# Appendix A. The Taylor–Culick speed in a sheet that is being stretched

A free edge of a liquid sheet at rest, of uniform thickness $h$, density $\rho$ and surface tension $\sigma$, retracts at the Taylor–Culick speed

$$
v=\sqrt{\frac{2\sigma}{\rho h}}, \tag{A1}
$$

and half of the surface energy that it releases is dissipated in the rim. The assumption examined here is that the sheet is at rest. We replace it by a uniform expansion in the plane of the sheet, derive the first correction to the speed and to the dissipated fraction, and evaluate both for a model of a tin sheet 300 nm thick early in its expansion.

## A.1 Premises and conventions

The following premises hold throughout.

1. The liquid is incompressible, with constant $\rho$ and $\sigma$. The sheet is flat, its thickness is uniform in space, and it extends beyond the region that the edge reaches. There is no ambient gas, gravity or change of phase.
2. The sheet carries the tension $2\sigma$ of its two faces and no viscous stress. Its flow is undisturbed up to the rim.
3. The rim is a line that carries mass and momentum and stays straight or circular. Its width, its own surface energy and any tension along its length are left out. Liquid that enters the rim takes on the rim's velocity at once, and the kinetic energy lost in this process is counted as dissipated.
4. The rim forms at a time $t_0$ with no mass and with a finite speed directed into the sheet.

Two geometries are treated together and labelled by an index $n$: a straight edge has $n=1$ and a circular hole has $n=2$. We work in the frame that moves with the liquid at the place where the rim formed. In this frame $R(t)$ is the distance of the straight edge from its starting line, or the radius of the hole. A dot denotes a time derivative, and velocities count as positive in the direction from the rim into the sheet.

Three speeds have to be kept apart. The rim moves at $\dot R$. The sheet just ahead of it moves at $u$. The rim advances through the liquid at the relative speed

$$
w=\dot R-u .
$$

The symbol $v$ stands for Eq. (A1) evaluated with the thickness at the current time, and is called the local Taylor–Culick speed. Its value at $t_0$, when the thickness is $h_0$, is $v_0$.

## A.2 Where the assumption enters

Consider an element of the rim with length $\ell$ and mass $m$. For the hole it spans a fixed angle, so that $\ell\propto R$. The element sweeps up liquid at the rate

$$
\dot m=\rho h\ell w . \tag{A2}
$$

Its momentum changes because the sheet pulls on it with the force $2\sigma\ell$ and because the swept liquid arrives with velocity $u$:

$$
\frac{d}{dt}\left(m\dot R\right)=2\sigma\ell+\dot m u ,
\qquad\text{or}\qquad
m\ddot R=2\sigma\ell-\dot m w . \tag{A3}
$$

The element holds all the liquid that is missing from the strip or sector behind it. A strip has the area $\ell R$ and a sector the area $\ell R/2$, so

$$
m=\frac{\rho h\ell R}{n}. \tag{A4}
$$

Inserting Eqs. (A2) and (A4) into Eq. (A3) and dividing by $\rho h\ell$ gives

$$
w^2=v^2-\frac{R\ddot R}{n}. \tag{A5}
$$

The relative speed therefore equals the local Taylor–Culick speed when the rim does not accelerate. If it does, part of the pull of the sheet is spent on the liquid already collected, and less is left to bring new liquid up to speed.

The dissipated power $D$ is the work done by the tension per unit time, plus the kinetic energy carried in, minus the gain in the kinetic energy of the element. With Eq. (A3),

$$
D=2\sigma\ell\dot R+\tfrac12\dot m u^2-\frac{d}{dt}\left(\tfrac12 m\dot R^2\right)=\tfrac12\dot m w^2 .
$$

The rim removes sheet area at the rate $\ell w$, and so releases surface energy at the rate $P=2\sigma\ell w=\dot m v^2$. The dissipated fraction is

$$
\frac{D}{P}=\frac{w^2}{2v^2}. \tag{A6}
$$

The assumption of a sheet at rest is used at this point, and it is used twice. It sets $u=0$, so that $w=\dot R$ and $\ddot R=\dot w$. It also keeps $h$, and with it $v$, constant in time. Equation (A5) then becomes

$$
\frac{R}{2n}\frac{d(w^2)}{dR}+w^2=v^2 ,
$$

whose general solution is $w^2=v^2+CR^{-2n}$. A finite speed at $R=0$ requires $C=0$. Thus $w=v$ for both geometries, which is Eq. (A1), and Eq. (A6) gives $D/P=1/2$. Both results rest on the vanishing of $\ddot R$. In a sheet that is being stretched the rim moves into faster liquid, and it also meets a thickness that falls with time. Each of these makes it accelerate.

## A.3 A sheet in uniform expansion

By premises 1 and 2 the tension is the same everywhere and exerts no net force on an element of the sheet. The in-plane velocity $\mathbf u$ and the thickness then obey

$$
\partial_t\mathbf u+(\mathbf u\cdot\nabla)\mathbf u=0,
\qquad
\partial_t h+\nabla\cdot(h\mathbf u)=0 .
$$

In place of the state of rest we take the isotropic solution

$$
\mathbf u=\frac{\mathbf r}{t},
\qquad
h=h_0\left(\frac{t_0}{t}\right)^2,
\qquad
v=v_0\frac{t}{t_0}, \tag{A7}
$$

for $t\ge t_0$. Each element of liquid moves at constant velocity, and $t$ is counted from the instant at which the trajectories, continued backwards, meet. The strain rate in every direction of the plane is $1/t$, so $t_0$ is the inverse strain rate at the moment when the rim forms.

The place at which the rim forms does not matter. An element with velocity $\mathbf U$ is at $\mathbf Ut$, and the flow seen from it is $\mathbf u-\mathbf U=(\mathbf r-\mathbf Ut)/t$. This has the form of Eq. (A7), and the frame of the element is inertial. A hole therefore stays circular about a centre that drifts with the liquid, and in the frame of Section A.1 the sheet velocity at the rim is $u=R/t$. Its rate of change along the path of the rim is

$$
\dot u=\frac{\dot R}{t}-\frac{R}{t^2}=\frac{w}{t},
\qquad\text{so that}\qquad
\ddot R=\dot w+\frac{w}{t}. \tag{A8}
$$

An element of a straight rim is stretched along the edge together with the sheet, so that $\ell\propto t$. It shares its velocity along the edge with the liquid that it collects, and that component adds nothing to the dissipation.

Equation (A4) remains valid. It gives $m\propto R/t$ for the straight edge and $m\propto(R/t)^2$ for the hole. By Eq. (A8) both cases yield $\dot m=nmw/R=\rho h\ell w$, as Eq. (A2) demands. Equations (A5) and (A6) therefore carry over unchanged.

We now introduce the dimensionless quantities

$$
W=\frac{w}{v},
\qquad
y=\frac{R}{vt}=\frac{u}{v},
\qquad
\varepsilon=\frac{t-t_0}{t}.
$$

The parameter $\varepsilon$ is the age of the rim multiplied by the current strain rate. It rises from 0 towards 1 and measures the thinning since the rim formed, because $h/h_0=(1-\varepsilon)^2$. The sheet at rest is recovered for $t_0\to\infty$ at fixed age, that is, for $\varepsilon\to0$.

Since $vt\propto t^2$, the relation $\dot R=w+u$ becomes $t\dot y=W-y$. Since $v\propto t$, Eq. (A8) becomes $\ddot R=(v/t)(t\dot W+2W)$. With $t\,d/dt=(1-\varepsilon)\,d/d\varepsilon$, and a prime for $d/d\varepsilon$, the motion of the rim is governed by

$$
(1-\varepsilon)\,y'=W-y, \tag{A9}
$$

$$
y\left[(1-\varepsilon)\,W'+2W\right]=n\left(1-W^2\right). \tag{A10}
$$

Of the term $2W$, one half comes from the growth of $v$ as the sheet thins, and the other half from the growth of $u$ along the path of the rim. Premise 4 gives $y=0$ and $W=1$ at $\varepsilon=0$. No material property appears in these equations or in their initial values, so the relative correction to Eq. (A1) is a function of $\varepsilon$ and $n$ alone.

## A.4 The first correction

We seek the solution as a power series,

$$
y=\sum_{k\ge1}y_k\varepsilon^k,
\qquad
W=1+\sum_{k\ge1}W_k\varepsilon^k .
$$

Equation (A9) gives $y_1=1$ and, for $k\ge1$,

$$
(k+1)\,y_{k+1}=W_k+(k-1)\,y_k . \tag{A11}
$$

At first order in $\varepsilon$, the left side of Eq. (A10) is $(W_1+2)\varepsilon$ and the right side is $-2nW_1\varepsilon$. The term $W_1$ on the left belongs to the acceleration of the rim and is of the same order as the term that drives the correction. Equating the two sides gives $W_1=-2/(2n+1)$, and hence

$$
w=\sqrt{\frac{2\sigma}{\rho h(t)}}\left[1-\frac{2}{2n+1}\,\frac{t-t_0}{t}+O(\varepsilon^2)\right]. \tag{A12}
$$

This is the first correction. The rim of a hole falls behind the local Taylor–Culick speed by the fraction $2\varepsilon/5$, and a straight edge by $2\varepsilon/3$. The hole is affected less because, at equal $R$, its rim carries half as much mass per unit length. The initial acceleration follows from the same coefficient:

$$
\ddot R(t_0)=(W_1+2)\frac{v_0}{t_0}=\frac{4n}{2n+1}\,\frac{v_0}{t_0}.
$$

The sign of the correction depends on which speeds are compared. From $v/v_0=1/(1-\varepsilon)$ and $\dot R=v(W+y)$ we obtain

$$
\frac{w}{v_0}=1+\frac{2n-1}{2n+1}\,\varepsilon+O(\varepsilon^2),
\qquad
\frac{\dot R}{v}=1+\frac{2n-1}{2n+1}\,\varepsilon+O(\varepsilon^2). \tag{A13}
$$

For small positive $\varepsilon$ the order is therefore $v_0<w<v<\dot R$. Thinning raises the local Taylor–Culick speed by the fraction $\varepsilon$. The inertia of the rim takes back $2/5$ of this rise for a hole and $2/3$ of it for a straight edge. The flow of the sheet then adds $u=\varepsilon v$, to first order, to the rate at which $R$ grows. Inserting the current thickness into Eq. (A1) thus accounts for one of three effects that are all of first order.

The lag persists at all later times. Where $W=1$ and $y>0$, Eq. (A10) gives $t\dot W=-2$, so $W$ cannot return to 1 from below. Where $W=0$ it gives $y\,t\dot W=n$, so $W$ cannot fall to zero. By Eq. (A9), $y$ cannot return to zero while $W$ is positive. Hence $0<W<1$ for every $t>t_0$.

## A.5 Beyond first order

The size of the terms omitted from Eq. (A12) follows from carrying the solution further. At second order Eq. (A10) reads

$$
2W_2+W_1+y_2(W_1+2)=-n\left(2W_2+W_1^2\right).
$$

With $y_2=W_1/2$ from Eq. (A11), this gives

$$
W_2=\frac{1}{(n+1)(2n+1)} .
$$

The coefficient is positive, so the first correction overstates the lag at small $\varepsilon$. The second-order term is the fraction $\varepsilon/[2(n+1)]$ of the first in magnitude.

Equations (A9) and (A10) also combine into an integral form of the momentum balance. They give $d(t^{n+2}y^nW)/dt=n\,t^{n+1}y^{n-1}$, and therefore

$$
t^{n+2}y^nW=n\int_{t_0}^{t}y(\tau)^{n-1}\,\tau^{n+1}\,d\tau . \tag{A14}
$$

**Straight edge.** For $n=1$ the integral is elementary, and $t^3yW=(t^3-t_0^3)/3$. Equation (A9) states that $W=d(ty)/dt$, so

$$
\frac{d}{dt}(ty)^2=\frac23\left(t-\frac{t_0^3}{t^2}\right).
$$

Integrating from $t_0$ and substituting $t_0/t=1-\varepsilon$ gives the closed form

$$
y=\varepsilon\sqrt{1-\tfrac23\varepsilon},
\qquad
W=\frac{1-\varepsilon+\tfrac13\varepsilon^2}{\sqrt{1-\tfrac23\varepsilon}} . \tag{A15}
$$

Its expansion is $W=1-\tfrac23\varepsilon+\tfrac16\varepsilon^2+\dots$, in agreement with $W_1$ and $W_2$. At late times $\varepsilon\to1$ and $W\to1/\sqrt3$.

**Circular hole.** For $n=2$ we continue the series. At order $\varepsilon^k$, Eq. (A10) contains $W_k$ with the nonzero factor $k+2n$, and otherwise coefficients that are already known. Alternating between this equation and Eq. (A11) gives

$$
W=1-\frac25\varepsilon+\frac1{15}\varepsilon^2+\frac4{225}\varepsilon^3+\frac{109}{13500}\varepsilon^4+O(\varepsilon^5), \tag{A16}
$$

$$
y=\varepsilon-\frac15\varepsilon^2-\frac2{45}\varepsilon^3-\frac4{225}\varepsilon^4-\frac{611}{67500}\varepsilon^5+O(\varepsilon^6). \tag{A17}
$$

The late-time limit can be found without the series. With $q=y^3$ and $\theta=\ln(t/t_0)$, elimination of $W$ from Eqs. (A9) and (A10) leaves

$$
\frac{d^2q}{d\theta^2}+7\frac{dq}{d\theta}=-\frac{d\Phi}{dq},
\qquad
\Phi(q)=6q^2-\tfrac92\,q^{4/3}.
$$

The quantity $\tfrac12(dq/d\theta)^2+\Phi$ starts at zero and changes at the rate $-7(dq/d\theta)^2$. It is therefore negative once the hole has opened, which confines $q$ to the bounded interval of positive values in which $\Phi<0$. By LaSalle's invariance principle, $q$ tends to the single stationary point of $\Phi$ in that interval, $q^{2/3}=1/2$. Then $y\to1/\sqrt2$, and Eq. (A9) gives the same limit for $W$. The two geometries are summarised by

$$
\lim_{t\to\infty}\frac{w}{v}=\sqrt{\frac{n}{n+2}} . \tag{A18}
$$

At late times the relative speed is again proportional to $\sqrt{\sigma/(\rho h)}$, with a smaller prefactor than in a sheet at rest.

## A.6 The dissipated fraction

Equations (A6) and (A12) give

$$
\frac{D}{P}=\frac{W^2}{2}=\frac12-\frac{2\varepsilon}{2n+1}+O(\varepsilon^2). \tag{A19}
$$

This is a ratio of instantaneous rates. Because $0<W<1$, it is below one half for every $t>t_0$. By Eq. (A18) it tends to $1/4$ for a hole and to $1/6$ for a straight edge.

To account for the remainder, let $K=\tfrac12mw^2$ be the kinetic energy of the rim element relative to the adjacent sheet. Multiplying Eq. (A3) by $w$ and using Eq. (A8) gives

$$
P=D+\dot K+\frac{2K}{t}. \tag{A20}
$$

The last term equals $mw\dot u$ and vanishes in a sheet at rest. It is the part of the released power that is spent on keeping the collected liquid abreast of the faster flow into which the rim moves. Its share of $P$ is $yW/n$, or $\varepsilon/n$ to first order. The share of $\dot K$ is then $\tfrac12-\varepsilon/[n(2n+1)]$ to the same order. Both halves of the Taylor–Culick energy balance are reduced, and the two reductions add up to the new term.

## A.7 Size of the correction in a model tin sheet

We represent molten tin by a model liquid with an assumed surface tension of 0.5 N/m and an assumed density of 7000 kg/m³. The sheet is 300 nm thick when a hole opens, at an assumed time $t_0$ of 1000 ns after the origin of the expansion. All the following numbers belong to this model. Equation (A1) gives an initial speed $v_0$ of 21.8 m/s.

The first table follows the hole at four ages, using Eqs. (A7), (A16) and (A17).

| Age $t-t_0$ (ns) | $\varepsilon$ | $h$ (nm) | $v$ (m/s) | $w$ (m/s) | $\dot R$ (m/s) | $R$ (µm) |
|---|---|---|---|---|---|---|
| 100 | 0.091 | 248 | 24.0 | 23.1 | 25.3 | 2.36 |
| 200 | 0.167 | 208 | 26.2 | 24.5 | 28.7 | 5.06 |
| 400 | 0.286 | 153 | 30.6 | 27.2 | 35.4 | 11.5 |
| 800 | 0.444 | 92.6 | 39.3 | 32.9 | 48.6 | 28.3 |

At the greatest of these ages, the truncated series satisfy the integral balance (A14) with a relative residual of 1.0 × 10⁻⁴.

The second table compares the first correction, Eq. (A12), with the series (A16) for the hole and with the closed form (A15) for the straight edge. Its last column is the dissipated fraction $W^2/2$ for the hole, evaluated with the series.

| Age (ns) | Hole: $W$, first order | Hole: $W$, series | Edge: $W$, first order | Edge: $W$, closed form | Hole: $D/P$ |
|---|---|---|---|---|---|
| 100 | 0.964 | 0.964 | 0.939 | 0.941 | 0.465 |
| 200 | 0.933 | 0.935 | 0.889 | 0.894 | 0.437 |
| 400 | 0.886 | 0.892 | 0.810 | 0.824 | 0.397 |
| 800 | 0.822 | 0.837 | 0.704 | 0.741 | 0.351 |

At an age of 400 ns the first correction lowers the relative speed of the hole's rim by 11.4 % of the local Taylor–Culick speed, and the series gives 10.8 %. For the straight edge the corresponding figures are 19.0 % and 17.6 %. The lag reaches 5 % at an age of 147 ns for the hole and 82.8 ns for the straight edge. These two ages are proportional to $t_0$ and independent of $\sigma$, $\rho$ and $h_0$.

The comparison of the first correction (A12) with the series (A16) and the closed form (A15) is drawn in the figure as $W$ against $\varepsilon$, a form in which no parameter of the tin model enters. Both rims fall below the value $W=1$ of a sheet at rest, the straight edge more quickly, and in both cases the first-order line overstates the lag by an amount that grows with $\varepsilon$. The lag of 5 % is reached at $\varepsilon$ = 0.128 for the hole and at $\varepsilon$ = 0.076 for the straight edge.

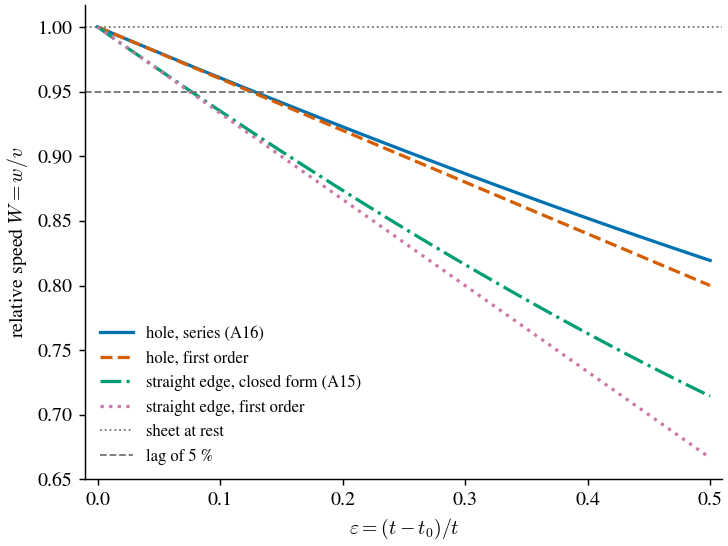

Although its rim lags, the hole grows faster than it would in a sheet at rest. At 400 ns its radius is 11.5 µm, whereas retraction at the constant speed $v_0$ would give 8.73 µm.

The correction also affects a thickness inferred from the speed of a hole. Solving Eq. (A1) for the thickness with $\dot R$ in place of $v$ returns

$$
\frac{2\sigma}{\rho\dot R^2}=\frac{h}{(W+y)^2}=h\left[1-\tfrac65\varepsilon+O(\varepsilon^2)\right],
$$

while subtracting the flow first and using $w$ returns

$$
\frac{2\sigma}{\rho w^2}=\frac{h}{W^2}=h\left[1+\tfrac45\varepsilon+O(\varepsilon^2)\right].
$$

The two errors have opposite signs. At an age of 400 ns, Eqs. (A16) and (A17) give inferred thicknesses of 114 nm and 193 nm, on either side of the model's actual thickness of 153 nm. Under premises 1 to 4 and the flow (A7), the current thickness is recovered by multiplying the first estimate by $(W+y)^2$ or the second by $W^2$, and both factors are fixed by the ratio of the age of the hole to the time since the origin of the expansion.